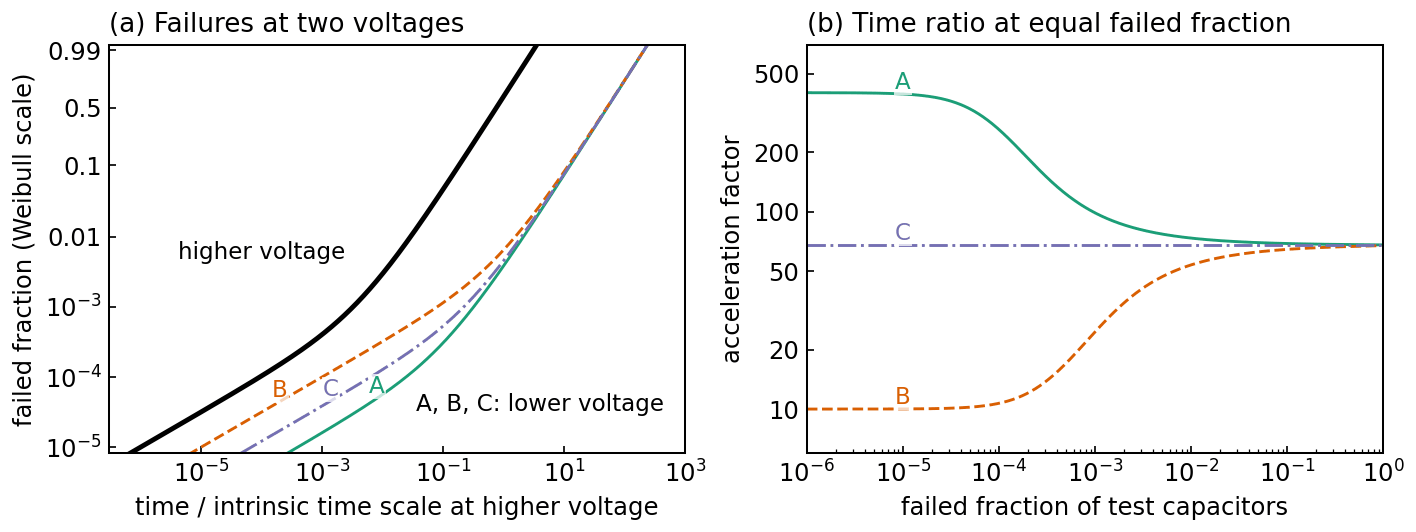

Thin-oxide capacitors are held at constant voltage until they break down. In this model, with chosen rather than fitted parameters, two independent causes compete: intrinsic wear-out and an early, defect-like failure. Lowering the voltage from 3.0 to 2.7 V slows wear-out by the same factor in all three cases, A, B and C. The early cause is slowed less than wear-out in one case, equally in another, and more in the third.

**Task.** Cover panel (b). Which curve is which?

**Reasoning.** Independent causes multiply their survival probabilities, so for a failed fraction $F$ at time $t$

$$-\ln(1-F)=(t/\tau_i)^{1.35}+(t/\tau_e)^{0.5},$$

where $\tau_i$ and $\tau_e$ are the time scales of wear-out and early failure. The smaller power wins at short times. It draws the shallow lower branch in panel (a), where two decades of time bring one decade of failures. Wear-out draws the steep upper branch, on which the three coloured curves merge.

Slowing a cause moves its branch to the right. The lower branches therefore rank the early cause directly: B, nearest the black curve, is slowed least, then C, then A. Since the three cases are "less", "equal" and "more", B is less, C is equal and A is more.

The bends give an independent check. If both causes slow equally, the whole curve slides sideways and its bend stays at the same height. Compare with the black curve: C bends at the same failed fraction, B higher up, A lower down.

Now uncover panel (b). Each left-hand plateau is the slowing factor of the early cause alone; the shared value at the right is that of wear-out. Only C has one factor for every percentile.

**A new case.** A product has 1000 times the area of the test capacitor, and 1 % failures are allowed. Its lifetime at the lower voltage is projected from the higher-voltage data using the factor found at half failed. The devices behave like B. What fraction will really have failed by the projected date?

If breakdown sites are independent and uniformly spread, the product fails when any of its 1000 test-sized areas fails. Its 1 % thus corresponds to a test fraction of about $10^{-5}$. On the dashed curve in panel (b), compare the factor there with the one at 0.5: the projection is too long by between six and seven times.

The failures grow more gently than that error. On the shallow branch $F\propto t^{0.5}$, so they rise only by the square root, to about 2.5 %.

For devices like A, the same two readings and the same square root give the opposite result: the projected date comes too early, and fewer than half of the allowed failures have occurred by then.